# Work terms and the precursor complex in bimolecular electron transfer

An acceptor A with charge number $z_1$ takes one electron from a donor B with charge number $z_2$ in solution:

$$\mathrm{A}^{z_1}+\mathrm{B}^{z_2}\;\longrightarrow\;\mathrm{A}^{z_1-1}+\mathrm{B}^{z_2+1}.$$

The electron carries the charge $-e$, so the acceptor's charge number falls by one and the donor's rises by one. Before the electron moves, the two reactants must meet. The pair in contact before the transfer is called the precursor complex, and the pair in contact after it is the successor complex.

This tutorial derives the second-order rate constant $k_{\rm obs}$, defined by $-d[\mathrm A]/dt=k_{\rm obs}[\mathrm A][\mathrm B]$. The result is

$$\frac{1}{k_{\rm obs}}=\frac{1}{k_{\rm diff}}+\frac{1}{k_{\rm act}},\qquad k_{\rm act}=K_A\,k_{\rm et},$$

$$K_A=4\pi N_A R^2\,\delta R\;e^{-w_r/k_BT},\qquad k_{\rm et}=\nu\,e^{-(\Delta G^*-w_r)/k_BT},$$

$$\Delta G^*=w_r+\frac{\lambda}{4}\left(1+\frac{\Delta G^0+w_p-w_r}{\lambda}\right)^2.$$

Here $w_r$ and $w_p$ are the works of bringing the reactants and the products together. The barrier $\Delta G^*$ is measured from separated reactants, whereas $k_{\rm et}$ belongs to a pair already in contact. The exponent of $k_{\rm et}$ therefore contains $\Delta G^*-w_r$, and the two exponents in the product $K_Ak_{\rm et}$ add to $-\Delta G^*/k_BT$.

## Premises and conventions

Energies are free energies per pair of reactants, concentrations are amounts per volume, and SI units are used in the formulas.

1. Each reactant is a sphere with its charge at the centre. The centre-to-centre distance at contact is $R$, before and after the transfer. The solvent is a continuum of relative permittivity $\varepsilon_s$.
2. The charge density of the dissolved electrolyte responds linearly to the potential. Electrolyte ions keep their centres at least $R$ away from the centre of the reactant they surround. The other reactant is a test charge in the resulting potential.
3. The electron transfers when the distance lies between $R$ and $R+\delta R$. Quantities are kept to first order in $\delta R$, so the interaction energy in this shell has its value at $R$.
4. At contact, the free energies of the two electronic states are parabolas of equal curvature along one reaction coordinate.
5. Motion along this coordinate is classical and thermally distributed. The barrier is the height of the crossing point, each crossing in the forward direction gives products, and these separate without returning the electron.
6. The reactants are dilute, their relative motion is diffusive with a constant coefficient $D$, and the flux is steady.

The standard free energy $\Delta G^0$ refers to products and reactants far apart in the same solution. The work terms describe what changes when these separated species are brought into contact.

## Step 1: the screened potential and the work

Let electrolyte species $j$ have charge number $z_j$ and bulk concentration $c_j$. In a potential $\varphi$, its concentration is $c_j e^{-z_je\varphi/k_BT}$ by the Boltzmann distribution. Expanding to first order gives the charge density

$$\rho=N_Ae\sum_j z_jc_j\left(1-\frac{z_je\varphi}{k_BT}\right).$$

The bulk is neutral, so $\sum_j z_jc_j=0$ and the first term vanishes. With the ionic strength $I=\frac12\sum_j z_j^2c_j$, the rest is

$$\rho=-\frac{2N_Ae^2I}{k_BT}\,\varphi.$$

Poisson's equation, $\nabla^2\varphi=-\rho/(\varepsilon_0\varepsilon_s)$, becomes

$$\nabla^2\varphi=\kappa^2\varphi,\qquad \kappa^2=\frac{2N_Ae^2I}{\varepsilon_0\varepsilon_sk_BT}.$$

Place the acceptor at the origin. For spherical symmetry, $\nabla^2\varphi=(1/r)\,d^2(r\varphi)/dr^2$, so $r\varphi$ obeys $(r\varphi)''=\kappa^2(r\varphi)$. Its solutions are $e^{-\kappa r}$ and $e^{\kappa r}$. The potential must vanish at infinity, which leaves

$$\varphi(r)=C\,\frac{e^{-\kappa r}}{r},\qquad r\ge R.$$

The constant follows from Gauss's law at $r=R$. The enclosed charge is $z_1e$, because no electrolyte ion has its centre inside this sphere:

$$-4\pi\varepsilon_0\varepsilon_sR^2\varphi'(R)=z_1e.$$

Since $\varphi'(R)=-C\,e^{-\kappa R}(1+\kappa R)/R^2$, this gives

$$C=\frac{z_1e\,e^{\kappa R}}{4\pi\varepsilon_0\varepsilon_s(1+\kappa R)}.$$

The work of bringing the test charge $z_2e$ from infinity to distance $r$ is $U(r)=z_2e\varphi(r)$, or

$$U(r)=\frac{z_1z_2e^2}{4\pi\varepsilon_0\varepsilon_s(1+\kappa R)}\,\frac{e^{-\kappa(r-R)}}{r}.$$

At contact it is the reactant work term:

$$w_r=U(R)=\frac{z_1z_2e^2}{4\pi\varepsilon_0\varepsilon_sR(1+\kappa R)}.$$

The same calculation for the products uses their charge numbers:

$$w_p=\frac{(z_1-1)(z_2+1)e^2}{4\pi\varepsilon_0\varepsilon_sR(1+\kappa R)}.$$

Like charges give positive work, opposite charges give negative work, and a neutral partner gives zero. Expanding the product of the new charge numbers yields

$$w_p-w_r=\frac{(z_1-z_2-1)e^2}{4\pi\varepsilon_0\varepsilon_sR(1+\kappa R)}.$$

Thus $w_r=0$ does not imply $w_p=0$.

## Step 2: the population of the precursor complex

Consider one acceptor in a solution with donor concentration $[\mathrm B]$. At equilibrium, the donor concentration at distance $r$ is $[\mathrm B]e^{-U(r)/k_BT}$. The mean number of donors in the reactive shell is

$$N_A[\mathrm B]\int_R^{R+\delta R}4\pi r^2e^{-U(r)/k_BT}\,dr.$$

To first order in $\delta R$, the integral is the integrand at $R$ times $\delta R$. For dilute reactants this mean number is the ratio of precursor complexes to free acceptors. Dividing it by $[\mathrm B]$ gives the association constant

$$K_A=4\pi N_AR^2\,\delta R\;e^{-w_r/k_BT}.$$

Its unit is volume per amount, m³ mol⁻¹. The geometrical factor is the shell volume per mole of pairs, and the Boltzmann factor is the effect of the interaction.

## Step 3: the barrier from two parabolas

Let $x$ be a dimensionless reaction coordinate for the solvent and the internal geometry of the two molecules. The reactant state has its minimum at $x=0$ and the product state has its minimum at $x=1$. Let $\lambda$ be the free energy needed to move either state from its own minimum to the minimum of the other. This is the reorganisation energy.

Take separated reactants as the zero of free energy. The minimum of the precursor complex then lies at $w_r$. Separated products lie at $\Delta G^0$, and bringing them into contact adds $w_p$. The two curves are

$$G_r(x)=w_r+\lambda x^2,$$

$$G_p(x)=\Delta G^0+w_p+\lambda(1-x)^2.$$

The difference between their minima is the driving free energy at contact,

$$\Delta G'=\Delta G^0+w_p-w_r.$$

At the crossing point $x^*$ the curves are equal:

$$w_r+\lambda x^{*2}=\Delta G^0+w_p+\lambda-2\lambda x^*+\lambda x^{*2}.$$

The quadratic terms cancel because the curvatures are equal. Solving the remaining linear equation gives

$$x^*=\frac12\left(1+\frac{\Delta G'}{\lambda}\right).$$

Inserting this into $G_r$ gives the height above separated reactants:

$$\Delta G^*=w_r+\lambda x^{*2}=w_r+\frac{\lambda}{4}\left(1+\frac{\Delta G'}{\lambda}\right)^2.$$

The range used here is $|\Delta G'|<\lambda$, which places the crossing between the two minima.

The derivatives at fixed $\Delta G^0$ and $\lambda$ show how the work terms share in the barrier:

$$\frac{\partial\Delta G^*}{\partial w_p}=x^*,\qquad \frac{\partial\Delta G^*}{\partial w_r}=1-x^*.$$

The first follows from $\partial\Delta G'/\partial w_p=1$. In the second, the explicit $w_r$ contributes 1 and $\partial\Delta G'/\partial w_r=-1$ contributes $-x^*$. When $\Delta G'=0$, each work term therefore enters with weight one half.

## Step 4: the rate inside the precursor complex

Assign the coordinate an effective inertia $\mu$, so that its kinetic energy is $\frac12\mu\dot x^2$. Motion in the reactant parabola is harmonic with potential term $\lambda x^2=\frac12\mu\omega^2x^2$. Hence $\omega=\sqrt{2\lambda/\mu}$, and the frequency is $\nu=\omega/2\pi$.

The thermal probability density at $x^*$, normalised over the full reactant parabola, is

$$p(x^*)=\sqrt{\frac{\lambda}{\pi k_BT}}\;e^{-\lambda x^{*2}/k_BT}.$$

The mean of the positive part of the velocity, with negative velocities counted as zero, is

$$\langle\dot x\rangle_+=\sqrt{\frac{\mu}{2\pi k_BT}}\int_0^\infty v\,e^{-\mu v^2/2k_BT}\,dv=\sqrt{\frac{k_BT}{2\pi\mu}}.$$

The product of density and velocity is the number of forward crossings per unit time:

$$k_{\rm et}=\sqrt{\frac{\lambda}{2\pi^2\mu}}\;e^{-\lambda x^{*2}/k_BT}=\nu\,e^{-\lambda x^{*2}/k_BT}.$$

From Step 3, $\lambda x^{*2}=\Delta G^*-w_r$. This is the height of the crossing above the precursor minimum, as required for a pair that has already formed.

## Step 5: the activated rate constant

If diffusion keeps the precursor population at equilibrium, the rate per volume is $k_{\rm et}K_A[\mathrm A][\mathrm B]$. The activated rate constant is therefore

$$k_{\rm act}=K_Ak_{\rm et}=4\pi N_AR^2\,\delta R\,\nu\;e^{-w_r/k_BT}e^{-(\Delta G^*-w_r)/k_BT}.$$

The two exponents add to

$$k_{\rm act}=4\pi N_AR^2\,\delta R\,\nu\;e^{-\Delta G^*/k_BT}.$$

The reverse reaction gives a check of the energy bookkeeping. It starts from separated products, exchanges the roles of $w_r$ and $w_p$, and changes the sign of $\Delta G'$. Its barrier is

$$\Delta G^*_{\rm rev}=w_p+\frac{\lambda}{4}\left(1-\frac{\Delta G'}{\lambda}\right)^2.$$

The difference of the two squares, multiplied by $\lambda/4$, is $\Delta G'$. Hence

$$\Delta G^*-\Delta G^*_{\rm rev}=w_r-w_p+\Delta G'=\Delta G^0.$$

With the same $R$, $\delta R$ and $\nu$ in both directions, the ratio of the activated rate constants is $e^{-\Delta G^0/k_BT}$. The work terms change the rates but cancel from the equilibrium constant of the separated species.

## Step 6: diffusion and activation in series

When reaction drains the shell, the donor concentration there falls below its equilibrium value. Let $c(r)$ be the donor concentration around an unreacted acceptor, and write $u(r)=U(r)/k_BT$. The number of donors moving inward per unit time through a sphere of radius $r$ is

$$J=4\pi N_ADr^2\left(\frac{dc}{dr}+c\,\frac{du}{dr}\right).$$

The first term is diffusion and the second is drift, with the mobility fixed by the Einstein relation. The bracket equals $e^{-u}\,d(c\,e^u)/dr$, so

$$\frac{d}{dr}\left(c\,e^u\right)=\frac{J}{4\pi N_AD}\,\frac{e^u}{r^2}.$$

In steady state, $J$ has the same value at every $r>R$. Far away, $u=0$ and $c=[\mathrm B]$. Integration from $R$ to infinity gives

$$[\mathrm B]-c(R)e^{w_r/k_BT}=\frac{J}{k_{\rm diff}},$$

$$k_{\rm diff}=4\pi N_AD\left[\int_R^\infty\frac{e^{U(r)/k_BT}}{r^2}\,dr\right]^{-1}.$$

The reactive shell consumes what arrives. To first order in $\delta R$ it contains $4\pi N_AR^2\,\delta R\,c(R)$ donors, each reacting at the rate $k_{\rm et}$:

$$J=4\pi N_AR^2\,\delta R\,k_{\rm et}\,c(R)=k_{\rm act}\,e^{w_r/k_BT}c(R).$$

The last form uses the definition of $K_A$. It gives $c(R)e^{w_r/k_BT}=J/k_{\rm act}$, and substitution yields

$$[\mathrm B]=J\left(\frac1{k_{\rm diff}}+\frac1{k_{\rm act}}\right).$$

The loss rate per acceptor is $J=k_{\rm obs}[\mathrm B]$. Dividing by $J$ therefore gives

$$\frac1{k_{\rm obs}}=\frac1{k_{\rm diff}}+\frac1{k_{\rm act}}.$$

If $k_{\rm act}\ll k_{\rm diff}$, the observed constant approaches $k_{\rm act}$. In the opposite limit it approaches $k_{\rm diff}$.

## Step 7: one neutral reactant

Let the acceptor have $z_1=3$ and the donor $z_2=0$. Then $U(r)=0$ for the reactants at every distance, and $w_r=0$. The integral in $k_{\rm diff}$ is $1/R$, so

$$K_A=4\pi N_AR^2\,\delta R,\qquad k_{\rm diff}=4\pi N_ADR.$$

The products have charge numbers 2 and 1. Their work is

$$w_p=\frac{2e^2}{4\pi\varepsilon_0\varepsilon_sR(1+\kappa R)}>0,$$

and the barrier is

$$\Delta G^*=\frac{\lambda}{4}\left(1+\frac{\Delta G^0+w_p}{\lambda}\right)^2.$$

Subtracting the value for $w_p=0$ isolates the effect of the product repulsion:

$$\Delta G^*-\Delta G^*\big|_{w_p=0}=\frac{w_p}{2}+\frac{2\Delta G^0w_p+w_p^2}{4\lambda}.$$

Ionic strength still affects the activated rate. A larger $I$ increases $\kappa$ and lowers $w_p$. Since $\partial\Delta G^*/\partial w_p=x^*>0$, the barrier falls and $k_{\rm act}$ rises, at fixed $\Delta G^0$, $\lambda$, $\nu$, $R$, $\delta R$, $\varepsilon_s$ and $T$.

## Numerical illustration: a cobalt complex and ferrocene

The reaction is

$$\mathrm{Co(phen)_3^{3+}}+\mathrm{Fc}\longrightarrow\mathrm{Co(phen)_3^{2+}}+\mathrm{Fc^+},$$

where phen is 1,10-phenanthroline and Fc is ferrocene. The temperature is 298 K and the ionic strength is 100 mol m⁻³. The remaining inputs are assumed parameters of a model of this pair:

| Assumed parameter | Value |
|---|---|
| Contact distance $R$ | 1.0 nm |
| Shell thickness $\delta R$ | 0.1 nm |
| Relative permittivity $\varepsilon_s$ | 36 |
| Reorganisation energy $\lambda$ | 2.0 eV |
| Standard free energy $\Delta G^0$ | −0.05 eV |
| Frequency $\nu$ | 10¹³ s⁻¹ |
| Relative diffusion coefficient $D$ | 2 × 10⁻⁵ cm² s⁻¹ |

**Work terms.** The screening length is $1/\kappa=$ 0.651 nm, so $\kappa R=$ 1.54. The neutral donor gives $w_r=0$. The charged products give $w_p=$ 31.6 meV.

**Barrier.** The driving free energy at contact is $\Delta G'=\Delta G^0+w_p=$ −18.4 meV. Its magnitude is below $\lambda$, as the derivation requires. The barrier is $\Delta G^*=$ 0.491 eV.

**Precursor and transfer.** The association constant is $K_A=$ 7.57 × 10⁻⁴ m³ mol⁻¹, and the transfer rate within the precursor complex is $k_{\rm et}=$ 5.00 × 10⁴ s⁻¹. Their product is $k_{\rm act}=$ 37.9 m³ mol⁻¹ s⁻¹.

**Diffusion.** The neutral-partner formula gives $k_{\rm diff}=$ 1.51 × 10⁷ m³ mol⁻¹ s⁻¹. In this model $k_{\rm act}$ is less than one thousandth of $k_{\rm diff}$, so activation controls the rate.

**Observed rate.** Adding the reciprocals gives $k_{\rm obs}=$ 37.9 m³ mol⁻¹ s⁻¹, which equals 3.79 × 10⁴ L mol⁻¹ s⁻¹.

The rate constants $k_{\rm obs}$ and $k_{\rm act}$ are plotted on a logarithmic scale against $\Delta G^0$, with $w_p=$ 31.6 meV and all other parameters of the example held fixed. Near $\Delta G^0=0$ the two curves coincide, because activation controls the rate. Towards more negative $\Delta G^0$, $k_{\rm act}$ crosses $k_{\rm diff}$ at −0.90 eV, and $k_{\rm obs}$ levels off at the diffusion limit.

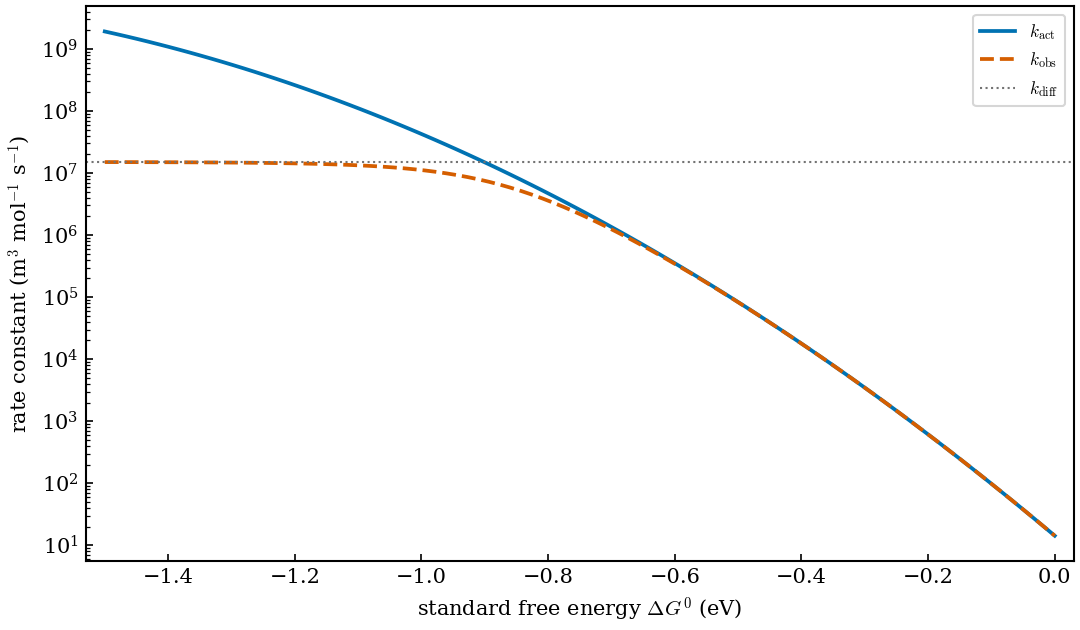

Setting $w_p=0$ while keeping the other parameters would multiply $k_{\rm act}$ by 1.83. In this model, the repulsion between the products slows the transfer by that factor although the reactants do not interact.